# Adiabatic alignment by a nonresonant laser field

## Problem 1. Average over the optical cycle

**Lecturer:** Take a rigid homonuclear diatomic molecule without electronic angular momentum, and ignore nuclear spin and exchange symmetry. Its rotational energy is $B\mathbf J^2$, where $B$ is an energy and $\mathbf J^2$ has eigenvalues $J(J+1)$. A linearly polarized field $E=E_0\cos\omega t$ along $z$ makes an angle $\theta$ with the molecular axis. The molecule absorbs no light and responds linearly, with real polarizabilities $\alpha_\parallel>\alpha_\perp$ at frequency $\omega$, in SI units. Find the Hamiltonian when the optical period is much shorter than the time scales of the rotation and of the envelope $E_0$.

### Solution

**Student:** The field reverses every half cycle. Why should any torque survive?

**Lecturer:** Because the induced dipole reverses with it. The field components along and across the axis are $E\cos\theta$ and $E\sin\theta$. With $\Delta\alpha=\alpha_\parallel-\alpha_\perp$, the interaction energy is

$$U=-\tfrac12E^2\left(\alpha_\parallel\cos^2\theta+\alpha_\perp\sin^2\theta\right)=-\tfrac12E^2\left(\alpha_\perp+\Delta\alpha\cos^2\theta\right).$$

The cycle average of $\cos^2\omega t$ is $1/2$, so

$$\frac HB=\mathbf J^2-D\cos^2\theta-\frac{\alpha_\perp E_0^2}{4B},\qquad D=\frac{\Delta\alpha\,E_0^2}{4B}.$$

**Student:** That last term changes during a pulse, so you cannot call it constant.

**Lecturer:** It is constant in the angles, so it multiplies every rotational state by the same phase. We drop it and study $\mathcal H=\mathbf J^2-D\cos^2\theta$, with eigenvalues $\lambda$. The potential has two wells of depth $BD$, at $\theta=0$ and $\theta=\pi$.

## Problem 2. Find the wave equation and its symmetries

**Lecturer:** Reduce the eigenvalue problem to one variable, and express the alignment $\langle\cos^2\theta\rangle$ through $\lambda$.

### Solution

**Lecturer:** The potential is independent of the azimuth $\phi$, so put $\psi=S(x)e^{im\phi}$ with $x=\cos\theta$ and integer $m$. Then $\mathcal H\psi=\lambda\psi$ becomes

$$\frac{d}{dx}\left[(1-x^2)\frac{dS}{dx}\right]+\left[\lambda+Dx^2-\frac{m^2}{1-x^2}\right]S=0,$$

with $S$ finite at $x=\pm1$. This is the oblate angular spheroidal wave equation with parameter $\kappa=\sqrt D$. Both $m$ and the parity under $x\to-x$ are conserved.

**Student:** But $J$ is not conserved, and naming the equation gives me no eigenvalues.

**Lecturer:** Expand in free-rotor states, which obey

$$\cos\theta\,|J,m\rangle=a_{J+1}|J+1,m\rangle+a_J|J-1,m\rangle,\qquad a_J=\sqrt{\frac{J^2-m^2}{4J^2-1}}.$$

Applying this twice gives

$$\mathcal H_{JJ}=J(J+1)-D\left(a_J^2+a_{J+1}^2\right),\qquad \mathcal H_{J,J+2}=\mathcal H_{J+2,J}=-D\,a_{J+1}a_{J+2}.$$

Each choice of $m$ and parity has its own tridiagonal matrix, and our numerical values will use its twenty lowest basis states. The Hellmann–Feynman theorem then gives

$$\langle\cos^2\theta\rangle=-\frac{d\lambda}{dD}.$$

This equals $1/3$ for an isotropic state and approaches $1$ as the axis is confined to the polarization direction. Parity makes $\langle\cos\theta\rangle$ vanish in each of these eigenstates, so the two directions along $z$ remain equally likely.

## Problem 3. Solve the weak-field limit

**Lecturer:** Find the ground-state alignment to first order in $D$.

### Solution

**Lecturer:** With $a_1^2=1/3$ and $a_2^2=4/15$ for $m=0$,

$$\cos^2\theta\,|0,0\rangle=\frac13|0,0\rangle+\frac{2}{3\sqrt5}|2,0\rangle.$$

The $J=2$ level lies $6$ units higher, so second-order perturbation theory gives

$$\lambda_0=-\frac D3-\frac{4}{45}\,\frac{D^2}{6}+O(D^3)=-\frac D3-\frac{2D^2}{135}+O(D^3).$$

**Student:** Then I divide by $-D$ and get $1/3+2D/135$.

**Lecturer:** That treats the whole energy as potential energy. The perturbed state contains $|2,0\rangle$ with amplitude $D/(9\sqrt5)$, which costs a kinetic energy $6D^2/405=2D^2/135$. The second-order potential energy must therefore be $-4D^2/135$. Differentiating $\lambda_0$ accounts for both parts:

$$\boxed{\langle\cos^2\theta\rangle=\frac13+\frac{4D}{135}+O(D^2).}$$

## Problem 4. Solve the strong-field limit

**Lecturer:** For $\kappa=\sqrt D\gg1$, find the low levels in one well and the ground-state alignment.

### Solution

**Lecturer:** Near $\theta=0$, put $\cos^2\theta\approx1-\theta^2$ and replace the sphere by its tangent plane. With the scaled radius $\rho=\sqrt\kappa\,\theta$,

$$\mathcal H\approx-D+\kappa\left(-\nabla_\rho^2+\rho^2\right).$$

The bracket is a two-dimensional harmonic oscillator with eigenvalues $2(N+1)$. Here $N=2n+|m|$, and $n=0,1,2,\dots$ counts radial nodes.

**Student:** You discarded $D\theta^4$ although $D$ is large.

**Lecturer:** At fixed $N$, $\theta^2$ is of order $1/\kappa$, so $D\theta^4$ is of order one. The curvature of the sphere changes the kinetic energy, of order $\kappa$, by a fraction of order $\theta^2$, which again contributes at order one. Hence

$$\lambda=-D+2\sqrt D\,(N+1)+O(1).$$

The axis swings about the polarization direction. This motion is called libration, and its quantum is

$$\boxed{\hbar\omega_{\rm lib}\approx2B\sqrt D.}$$

The first excited level has $|m|=1$, whereas successive levels of the same $m$ in one well are two quanta apart. The ground state is proportional to $e^{-\kappa\theta^2/2}$ and has $\langle\theta^2\rangle=1/\kappa$, so

$$\boxed{\langle\cos^2\theta\rangle\approx1-\frac1{\sqrt D}.}$$

Taking $-d\lambda/dD$ at $N=0$ gives the same result.

## Problem 5. Couple the two wells

**Lecturer:** Each oscillator state occurs in both wells, and their even and odd combinations form a tunnelling doublet. Find the splitting $B\delta$ of the lowest doublet for $\kappa\gg1$.

### Solution

**Student:** I would overlap the two Gaussians at the equator.

**Lecturer:** We derived the Gaussian for small $\theta$, so we need a function that also holds at the equator. For $m=0$, insert $S=e^{\kappa x}g(x)$ and $\lambda=-\kappa^2+2\kappa+O(1)$ into the spheroidal equation. The terms in $\kappa^2$ cancel, and those in $\kappa$ require $(1+x)g'+g=0$. The function belonging to the well at $x=1$ is therefore

$$S_R=\frac{A\,e^{\kappa x}}{1+x},\qquad \mathcal HS_R=\left(-\kappa^2+2\kappa-\frac{2}{1+x}\right)S_R.$$

The leftover term is of order one from that pole to beyond the equator, so it changes $g$ there by a fraction of order $1/\kappa$. The weight is concentrated near $x=1$, giving $\int_0^1S_R^2\,dx\approx A^2e^{2\kappa}/(8\kappa)$. Unit norm requires $A^2\approx8\kappa e^{-2\kappa}$.

**Student:** Your energy is uncertain at order one. How can it resolve an exponentially small splitting?

**Lecturer:** We calculate the difference directly. Let $S_+$ and $S_-$ be the even and odd eigenfunctions, with $\delta=\lambda_--\lambda_+$. Multiply the equation for each by the other function, subtract, and integrate from $0$ to $1$. Since $S_-(0)=0$ and $1-x^2$ vanishes at the pole,

$$\delta\int_0^1S_+S_-\,dx=S_+(0)\,S_-'(0).$$

Near the pole both functions approach $S_R$, so the integral is $1$ to leading order. Near the equator $S_\pm\approx S_R(x)\pm S_R(-x)$, so $S_+(0)\approx2A$ and $S_-'(0)\approx2\kappa A$. Thus

$$\boxed{\delta\approx4\kappa A^2\approx32D\,e^{-2\sqrt D}.}$$

We define the tunnelling time of this lowest doublet as $\pi\hbar/(B\delta)$, the time in which its two members acquire a relative phase $\pi$. Levels of the same $m$ cannot cross, because the Sturm–Liouville eigenvalues are simple. The even member therefore connects to $J=0$ at zero field, and the odd member to $J=1$.

## Problem 6. Turn the field on slowly

**Lecturer:** The molecule starts in $|0,0\rangle$ and meets a Gaussian pulse,

$$D(t)=D_0\exp\left(-4\ln2\,\frac{t^2}{\tau^2}\right),$$

where $\tau$ is the full width at half maximum of the intensity. Find a condition for it to follow the instantaneous ground state.

### Solution

**Student:** The doublet closes exponentially. Surely the pulse must outlast the tunnelling time.

**Lecturer:** The operator $\cos^2\theta$ is even, so it has no matrix element between the doublet partners. It also conserves $m$. The gap that matters is $BG$, the distance to the next even level with $m=0$. We have $G=6$ at zero field and $G\approx4\sqrt D$ in a strong field.

To first order in the rate $\dot D=dD/dt$, adiabatic perturbation theory gives an excited instantaneous eigenstate $k$ the amplitude

$$|b_k|=\frac{\hbar|\langle k|\dot H|0\rangle|}{B^2(\lambda_k-\lambda_0)^2}=\frac{\hbar|\dot D|}{B}\,\frac{|\langle k|\cos^2\theta|0\rangle|}{(\lambda_k-\lambda_0)^2}.$$

By completeness, the squares of these matrix elements of $\cos^2\theta$ sum to its ground-state variance. A quantity confined between $0$ and $1$ has a variance of at most $1/4$. At this order the excited population therefore obeys

$$\sum_{k\ne0}|b_k|^2\le\eta^2,\qquad \eta=\frac{\hbar|\dot D|}{2BG^2},$$

and for our pulse

$$|\dot D|=\frac{4D}{\tau}\sqrt{\ln2\,\ln(D_0/D)}.$$

Adiabatic following corresponds to $\eta\ll1$ during the pulse.

## Problem 7. Align a model iodine molecule

**Lecturer:** Take a pulse with $\tau$ = 10 ns, wavelength 1064 nm and peak intensity $I$ = 10¹¹ W/cm². Model I₂ as a rotor with atomic mass $M$ = 127 amu, an assumed bond length $r$ = 2.7 Å and an assumed anisotropy volume $v=\Delta\alpha/(4\pi\varepsilon_0)$ = 7 Å³. Compare it with a model of the process gas Cl₂, with $M$ = 35 amu and assumed values $r$ = 2.0 Å and $v$ = 2.5 Å³. Both models obey the premises of Problem 1 and start in $J=0$. Find their alignment and level spacings at the peak, and examine the adiabatic condition.

### Solution

**Lecturer:** The reduced mass is $M/2$, and the intensity is $I=\tfrac12c\varepsilon_0E_0^2$, so

$$B=\frac{\hbar^2}{Mr^2},\qquad D_0=\frac{2\pi vI}{cB}.$$

The peak field amplitude is 8.68 × 10⁸ V/m. We quote energies as wavenumbers by dividing by $hc$. The photon energy is 9400 cm⁻¹, more than a thousand times either well depth, and the pulse width spans 2.8 × 10⁶ optical cycles. These are the separations of scale needed for cycle averaging.

The rows marked "matrix" come from Problem 2, with the libration quantum taken from the ground level to the lowest $|m|=1$ level.

| Quantity at the peak | I₂ model | Cl₂ model |
|---|---|---|
| $B$ (cm⁻¹) | 0.0364 | 0.241 |
| Well depth $BD_0$ (cm⁻¹) | 7.39 | 2.64 |
| $D_0$ | 203 | 11.0 |
| $\langle\cos^2\theta\rangle$, matrix | 0.930 | 0.664 |
| $1-1/\sqrt{D_0}$ | 0.930 | 0.698 |
| Libration quantum, matrix (cm⁻¹) | 0.999 | 1.13 |
| $2B\sqrt{D_0}$ (cm⁻¹) | 1.04 | 1.59 |
| Splitting $\delta$, matrix | 2.6 × 10⁻⁹ | 0.31 |
| $32D_0e^{-2\sqrt{D_0}}$ | 2.8 × 10⁻⁹ | 0.47 |

**Student:** Both values of $D_0$ exceed one. Why not use the strong-field formulas for both and skip the matrices?

**Lecturer:** Their expansion parameter is $1/\sqrt{D_0}$, which is 0.070 for the iodine model and 0.30 for the chlorine model. For iodine they reproduce the alignment within one part in a thousand, and both spacings within a tenth. For chlorine the splitting formula is too high by more than a third.

The alignment climbs from $1/3$ toward $1$ as $D$ grows, and the chlorine model, at $D_0$ = 11.0, is still on the steep part of the rise, whereas the iodine model, at $D_0$ = 203, lies where the strong-field formula has merged with the matrix result. The plot shows the ground-state $\langle\cos^2\theta\rangle=-d\lambda/dD$ from the matrix together with the limits of Problems 3 and 4, which are cut off where they leave the physical range from $0$ to $1$.

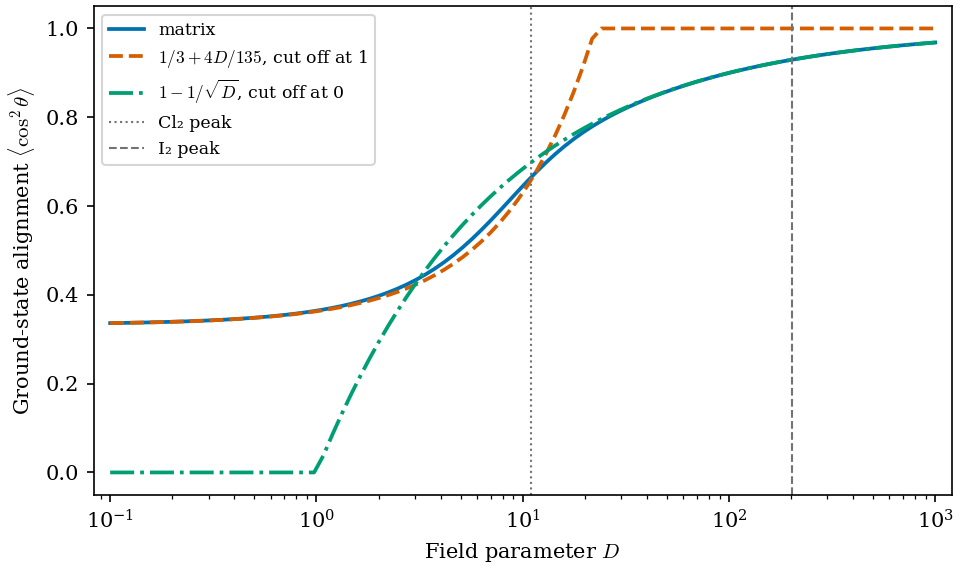

**Student:** The iodine tunnelling time comes out as 0.18 s, far longer than the pulse. Show me that the other gap is large enough.

**Lecturer:** Here is the bound of Problem 6 at five instants on the rising edge, for the iodine model.

| $D$ | Time before the peak (ns) | $G$ | $\eta^2$ |
|---|---|---|---|
| 1 | 13.8 | 5.84 | 2.7 × 10⁻⁶ |
| 3 | 12.3 | 5.68 | 2.2 × 10⁻⁵ |
| 10 | 10.4 | 6.92 | 7.8 × 10⁻⁵ |
| 30 | 8.30 | 15.9 | 1.6 × 10⁻⁵ |
| 100 | 5.05 | 35.5 | 2.6 × 10⁻⁶ |

Every entry for $\eta^2$ is below one part in a thousand. The largest occurs at $D$ = 10, since at the later instants the growing gap outweighs the faster sweep. At any $D$ that both models reach, the chlorine model has a smaller $\eta$, because its $B$ is larger and its $D_0$ smaller.

In adiabatic following, the iodine model thus goes from $\langle\cos^2\theta\rangle=1/3$ to 0.930 at the peak, where the oscillator gives a root-mean-square tilt from the nearer pole of $D_0^{-1/4}$, or 15°. As the pulse fades, the state retraces the same branch to $|0,0\rangle$, and the alignment returns to $1/3$.